\section*{Critical field at curved junction edges: inferring a diode from two breakdown voltages}

\subsection*{Data and premises}

Two silicon $n^+$--$p$ photodiodes without guard rings share one substrate and one junction depth $r$. One is round and the other is square. The following readings at $300$~K are made up for this exercise and rounded as data are. Each carries an independent standard uncertainty.

\begin{center}
\begin{tabular}{lll}
\hline
Reading & Value & Uncertainty \\
\hline
Breakdown voltage, round diode & $V_1=34.5$~V & $\sigma_V=0.1$~V \\
Breakdown voltage, square diode & $V_2=13.2$~V & $\sigma_V=0.1$~V \\
Junction depth & $r=0.30~\mu$m & $\sigma_r=0.01~\mu$m \\
\hline
\end{tabular}
\end{center}

We want the substrate doping, the strength of impact ionisation, and the fields at which the flat part, the edge and the corner of the junction break down, all with their uncertainties. The model has four premises.

\begin{enumerate}
\item The junction is abrupt and the $n^+$ side is an equipotential. The depletion layer lies in the $p$ side, ends sharply and does not reach the back contact. Its charge density is $-qN$, where $q$ is the elementary charge and $N$ the unknown uniform acceptor density. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r=11.7$ (compiled value, Ioffe Institute), treated as free of error.
\item The junction ends in a quarter cylinder of radius $r$ along an edge and in an eighth of a sphere of radius $r$ at a corner. The field in each part is taken to be that of the complete plane, cylinder or sphere. The rim of the round diode is treated as a straight cylinder.
\item Electrons and holes share one effective ionisation coefficient $\alpha=CE^7$, the mean number of pairs that a carrier creates per unit path. Here $E$ is the magnitude of the local field and $C$ is an unknown constant. Carriers follow the field lines, and breakdown is by avalanche.
\item At reverse bias $V>0$ the potential drop across the layer is $U=V+V_{\mathrm{bi}}$. The built-in potential has the assumed value $V_{\mathrm{bi}}=0.90$~V, with an assumed independent uncertainty $\sigma_{\mathrm{bi}}=0.05$~V.
\end{enumerate}

Every value inferred below belongs to this model and these made-up readings. At each prompt, write down your answer before reading on.

\subsection*{Step 1: the flat junction}

Let a pair be created somewhere on a field line. The electron runs to one end of the depletion layer and the hole to the other. Together they cover the line once, wherever they started, and create on average $I=\int\alpha\,d\ell$ new pairs. Each new pair does the same, so for $I<1$ the multiplication is
\begin{equation}
M=1+I+I^2+\dots=\frac{1}{1-I}.
\label{eq:gain}
\end{equation}
Breakdown is the condition $I=1$. The \emph{critical field} is the peak field at which this condition is met.

Let $W$ be the depletion width of the flat junction at its breakdown. By Gauss's law the field at distance $x$ from the junction is $E_p(1-x/W)$. The peak field, the potential drop and the breakdown condition are
\begin{equation}
E_p=\frac{qNW}{\varepsilon},\qquad U_p=\frac{E_pW}{2},\qquad
CE_p^7\int_0^W\Bigl(1-\frac{x}{W}\Bigr)^7dx=\frac{CE_p^7W}{8}=1.
\label{eq:planar}
\end{equation}
The flat junction thus ionises as if its peak field acted over the length $W/8$.

\paragraph{Predict.} At a curved junction the field lines spread apart. If $r\ll W$, is the critical field there higher or lower than $E_p$? Which power of $W/r$ do you expect in the ratio?

\subsection*{Step 2: the edge and the corner}

Let $m=1$ denote the cylinder and $m=2$ the sphere, and let $\rho$ be the distance from the axis or the centre. The field points outward and vanishes at the depletion boundary $\rho=R$. Gauss's law reads $\rho^{-m}\,d(\rho^mE)/d\rho=-qN/\varepsilon$. With
\begin{equation}
u=\frac{\rho}{r},\qquad s=\frac{R}{r},\qquad \lambda=\frac{W}{r},\qquad U_0=\frac{qNr^2}{\varepsilon},
\label{eq:scales}
\end{equation}
its solution is
\begin{equation}
E=\frac{U_0}{r}\,\frac{s^{m+1}-u^{m+1}}{(m+1)\,u^m},\qquad 1\le u\le s.
\label{eq:field}
\end{equation}
The field falls with $u$, so its peak lies at the junction. Write $s_m$ for the value of $s$ at breakdown and $E_m$ for the critical field. Since $E_p=U_0\lambda/r$,
\begin{equation}
E_m=\frac{U_0}{r}\,y_m,\qquad y_m=\frac{s_m^{m+1}-1}{m+1}=\lambda\,\frac{E_m}{E_p}.
\label{eq:peak}
\end{equation}
The field at breakdown then factorises into a geometric part and a space-charge part:
\begin{equation}
E=E_m\,u^{-m}(1-\eta),\qquad \eta=\frac{u^{m+1}-1}{(m+1)\,y_m}.
\end{equation}
The condition $I=1$ becomes $CE_m^7\,rJ_m=1$, and comparison with \eqref{eq:planar} gives
\begin{equation}
\Bigl(\frac{E_m}{E_p}\Bigr)^7=\frac{\lambda}{8J_m},\qquad
J_m=\int_1^{s_m}u^{-7m}(1-\eta)^7\,du.
\label{eq:full}
\end{equation}
For large $y_m$ we drop $\eta$ and extend the integral to infinity, which gives $J_m=1/(7m-1)$. The length $W/8$ is therefore replaced by $r/6$ at the edge and by $r/13$ at the corner. Calling the resulting field ratios $\kappa_m$, we have for $r\ll W$
\begin{equation}
\frac{E_1}{E_p}\simeq\kappa_1=\Bigl(\frac{3W}{4r}\Bigr)^{1/7},\qquad
\frac{E_2}{E_p}\simeq\kappa_2=\Bigl(\frac{13W}{8r}\Bigr)^{1/7}.
\label{eq:result}
\end{equation}
Both critical fields exceed $E_p$ in this limit, because the same ionisation integral has to be collected over a shorter path.

\paragraph{Predict.} Does dropping $\eta$ make \eqref{eq:result} too high or too low?

\medskip
Continue the factor $(1-\eta)^7$ by zero beyond $u=s_m$, where $\eta>1$. By Bernoulli's inequality it then lies between $1-7\eta$ and $1$ for all $u\ge1$. Multiplying by $u^{-7m}$ and integrating from $1$ to infinity gives
\begin{equation}
1-\frac{7}{(6m-2)\,y_m}\le(7m-1)J_m\le1.
\end{equation}
The right inequality shows that $E_m/E_p\ge\kappa_m$, so \eqref{eq:result} errs on the low side. It also gives $y_m\ge\lambda\kappa_m$, which we insert in the left inequality. Provided that $b_m<1$,
\begin{equation}
\kappa_m\le\frac{E_m}{E_p}\le\kappa_m(1-b_m)^{-1/7},\qquad
b_m=\frac{7}{(6m-2)\,\lambda\kappa_m}.
\label{eq:bound}
\end{equation}
Since $b_m\propto\lambda^{-8/7}$, the two bounds close in on each other as $r/W\to0$, which proves \eqref{eq:result} in that limit.

\subsection*{Step 3: from fields to voltages}

Integrating \eqref{eq:field} across the layer gives the potential drop $U=U_0\,g_m(s)$, with
\begin{equation}
g_1(s)=\frac{s^2\ln s}{2}-\frac{s^2-1}{4},\qquad
g_2(s)=\frac{s^3}{3}-\frac{s^2}{2}+\frac16.
\label{eq:g}
\end{equation}
As $s$ grows, the layer widens and the field rises at every point in it, so both $U$ and $I$ increase. Each part of the junction therefore has one breakdown voltage, and a diode breaks down at the lowest value among its parts. We assign $V_1$ to the edge and $V_2$ to the corner, and check the ordering afterwards. Equations \eqref{eq:peak} and \eqref{eq:result} then give the model's prediction for $U_m=V_m+V_{\mathrm{bi}}$:
\begin{equation}
U_m=U_0\,g_m(s_m),\qquad s_m=\bigl[1+(m+1)\lambda\kappa_m\bigr]^{1/(m+1)}.
\label{eq:forward}
\end{equation}

\paragraph{Predict.} These are two equations for the two unknowns $U_0$ and $\lambda$. Which combination of the data isolates one of them? Do you need the junction depth to find it?

\subsection*{Step 4: the inversion}

The scale $U_0$ cancels in the quotient, and $s_1$ and $s_2$ are functions of $\lambda$, so
\begin{equation}
\frac{U_1}{U_2}=F(\lambda),\qquad F(\lambda)=\frac{g_1(s_1)}{g_2(s_2)}.
\label{eq:ratio}
\end{equation}
The depth does not appear. Four values of $F$ locate the solution.

\begin{center}
\begin{tabular}{lcccc}
\hline
$\lambda$ & $20$ & $50$ & $100$ & $200$ \\
$F(\lambda)$ & $2.057$ & $2.400$ & $2.673$ & $2.955$ \\
\hline
\end{tabular}
\end{center}

The data give $U_1=35.4$~V and $U_2=14.1$~V. Their quotient, $2.511$, lies between the second and third entries. Solving \eqref{eq:ratio} in that interval yields $\lambda=66.4$, with $s_1=15.3$ and $s_2=7.30$. The critical fields relative to the flat junction are
\begin{equation}
\kappa_1=1.75,\qquad \kappa_2=1.95.
\end{equation}
Next, \eqref{eq:forward} gives $U_0=U_1/g_1(s_1)=0.136$~V. The other parameters follow from \eqref{eq:planar} and \eqref{eq:scales}:
\begin{equation}
N=\frac{\varepsilon U_0}{qr^2},\quad W=\lambda r,\quad E_p=\frac{U_0\lambda}{r},\quad
U_p=\frac{U_0\lambda^2}{2},\quad C=\frac{8r^6}{U_0^7\lambda^8}.
\label{eq:params}
\end{equation}
The two unknown constants of the model are
\begin{equation}
N=9.80 \times 10^{14}~\mathrm{cm^{-3}},\qquad C=1.8 \times 10^{-35}~\mathrm{cm^6\,V^{-7}}.
\end{equation}
The flat junction would break down at $W=19.9~\mu$m, $E_p=302$~kV/cm and $U_p=301$~V. The critical fields $E_m=\kappa_mE_p$ are $527$~kV/cm at the edge and $589$~kV/cm at the corner. The ordering $U_2<U_1<U_p$ agrees with the assignment made in Step 3.

\paragraph{Predict.} The corner has the highest critical field and the lowest breakdown voltage. How do these facts fit together? How much gain does the flat area give when the edge of the round diode breaks down?

\medskip
The potential drop is the peak field times a length. That length is $W/2=9.96~\mu$m for the flat junction. For the curved parts it is $rg_m(s_m)/y_m$, which equals $0.671~\mu$m at the edge and $0.239~\mu$m at the corner. The shortening outweighs the rise in critical field.

In the flat area at depletion width $w$, the peak field is proportional to $w$, so $I\propto w^8$ and $U\propto w^2$. Hence $I=(U/U_p)^4$. At $U=U_1$, equation \eqref{eq:gain} gives $M-1=1.9 \times 10^{-4}$: the rim breaks down while the flat area multiplies by less than one per cent.

\subsection*{Step 5: how the errors carry through}

\paragraph{Predict.} Suppose that $U_1$ is too high by one per cent. Is the inferred $\lambda$ wrong by less than one per cent, or by more? Which results are untouched by an error in $r$?

\medskip
We work to first order in the errors and write $x_m=\delta U_m/U_m$. Differentiating \eqref{eq:g} gives $dg_m/ds=s^mh_m$, with $h_1=\ln s$ and $h_2=1-1/s$. From \eqref{eq:peak}, $dy_m/ds_m=s_m^m$, so $dg_m/dy_m=h_m$. Since $y_m=\lambda\kappa_m\propto\lambda^{8/7}$, the logarithmic differential of \eqref{eq:forward} is
\begin{equation}
x_m=\delta\ln U_0+a_m\,\delta\ln\lambda,\qquad
a_m=\frac87\,\frac{y_mh_m(s_m)}{g_m(s_m)}.
\end{equation}
At the solution, $a_1=1.392$ and $a_2=1.236$. Their difference $D=a_1-a_2=0.156$ is not zero, so the solution is locally unique and
\begin{equation}
\delta\ln\lambda=\frac{x_1-x_2}{D},\qquad
\delta\ln U_0=\frac{a_1x_2-a_2x_1}{D}.
\label{eq:errors}
\end{equation}
A relative error in $U_1$ is thus magnified by $1/D=6.4$ in $\lambda$. For large $s$, the quotient $y_mh_m/g_m$ tends to $1$ in both geometries, so $D\to0$ as $\lambda\to\infty$. The limit that makes \eqref{eq:result} accurate also makes the inversion ill-conditioned.

How sharply do the two breakdown voltages fix $\lambda$? The plot shows $F(\lambda)$ from \eqref{eq:ratio}, which contains no other parameter, crossing the quotient of the data, $U_1/U_2=2.511$, at $\lambda=66.4$. The curve rises slowly, only from $2.06$ to $2.96$ between $\lambda=20$ and $\lambda=200$, so a small relative error in the quotient moves the crossing by a much larger fraction.

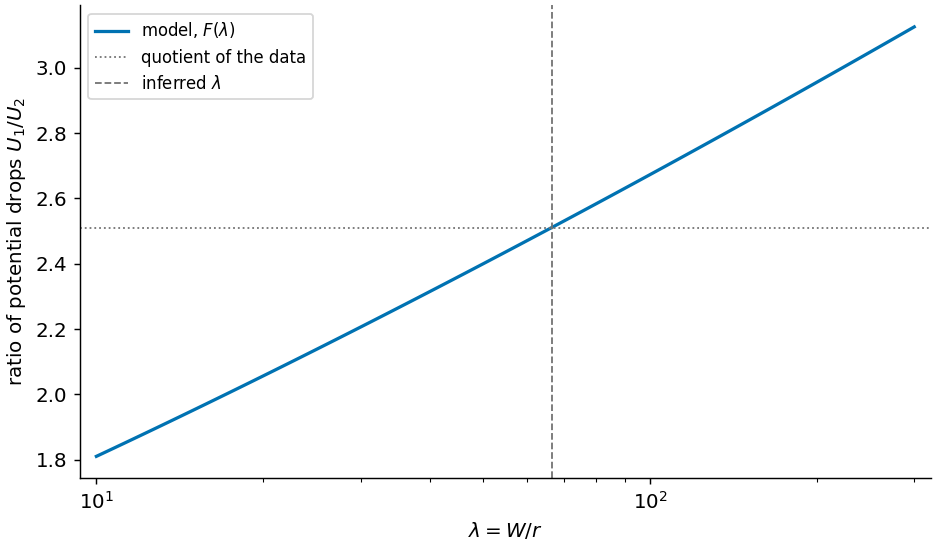

By \eqref{eq:result} and \eqref{eq:params}, each inferred quantity has the form $Q\propto U_0^{\,j}\lambda^kr^l$. Inserting \eqref{eq:errors} gives
\begin{equation}
\delta\ln Q=P_1x_1+P_2x_2+l\,\frac{\delta r}{r},\qquad
P_1=\frac{k-ja_2}{D},\qquad P_2=\frac{ja_1-k}{D}.
\label{eq:sens}
\end{equation}
An error in $V_{\mathrm{bi}}$ enters both voltages, because $x_m=(\delta V_m+\delta V_{\mathrm{bi}})/U_m$. Its two contributions must therefore be added before squaring. The four independent errors give the relative standard uncertainty $\sigma_Q$, defined as that of $\ln Q$:
\begin{equation}
\sigma_Q^2=\Bigl(\frac{P_1^2}{U_1^2}+\frac{P_2^2}{U_2^2}\Bigr)\sigma_V^2
+\Bigl(\frac{P_1}{U_1}+\frac{P_2}{U_2}\Bigr)^2\sigma_{\mathrm{bi}}^2
+l^2\,\frac{\sigma_r^2}{r^2}.
\label{eq:sigma}
\end{equation}

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
$Q$ & $j$ & $k$ & $l$ & $P_1$ & $P_2$ & $\sigma_Q$ (\%) \\
\hline
$\lambda$ & $0$ & $1$ & $0$ & $6.40$ & $-6.40$ & $5.1$ \\
$\kappa_1,\kappa_2$ & $0$ & $1/7$ & $0$ & $0.91$ & $-0.91$ & $0.73$ \\
$U_p$ & $1$ & $2$ & $0$ & $4.89$ & $-3.89$ & $3.2$ \\
$W$ & $0$ & $1$ & $1$ & $6.40$ & $-6.40$ & $6.1$ \\
$E_p$ & $1$ & $1$ & $-1$ & $-1.51$ & $2.51$ & $3.9$ \\
$E_1,E_2$ & $1$ & $8/7$ & $-1$ & $-0.60$ & $1.60$ & $3.6$ \\
$N$ & $1$ & $0$ & $-2$ & $-7.92$ & $8.92$ & $9.7$ \\
$C$ & $-7$ & $-8$ & $6$ & $4.18$ & $-11.18$ & $22$ \\
\hline
\end{tabular}
\end{center}

The quantities $\lambda$, $\kappa_m$ and $U_p$ have $l=0$ and are untouched by an error in the depth. The field ratios are the best determined entries, since the seventh root divides the relative error of $\lambda$ by seven. The constant $C$ is the worst determined. Through the factor $r^6$, the depth supplies $84$\,\% of its variance, so removing the depth error would improve $C$ more than removing all the voltage errors.

\subsection*{Step 6: testing the premise $r\ll W$}

\paragraph{Predict.} The inversion used \eqref{eq:result} in place of \eqref{eq:full}, and it magnifies errors. Does that replacement shift the parameters by more than their uncertainties?

\medskip
At the inferred $\lambda$, the bound \eqref{eq:bound} allows the critical field to exceed $\kappa_mE_p$ by at most $0.22$\,\% at the edge and $0.077$\,\% at the corner. To find the effect on the voltages, we write \eqref{eq:full} as $y_m^7J_m=\lambda^8/8$ and solve it numerically for $s_m$, keeping the inferred $\lambda$ and $U_0$. The potential drops from \eqref{eq:g} then exceed the data by the fractions $e_1=0.26$\,\% and $e_2=0.083$\,\%.

The full integral thus multiplies the prediction \eqref{eq:forward} by $1+e_m$. To first order, fitting it to the data is the same as repeating the inversion with $x_m=-e_m$. Equation \eqref{eq:sens} gives shifts of $1.3$\,\% in $N$, $-0.15$\,\% in $C$, $-1.1$\,\% in $W$ and $-0.94$\,\% in $U_p$. Each shift is less than half the corresponding $\sigma_Q$ in magnitude, so for these readings the uncertainties of the inputs outweigh the error of the limit $r\ll W$.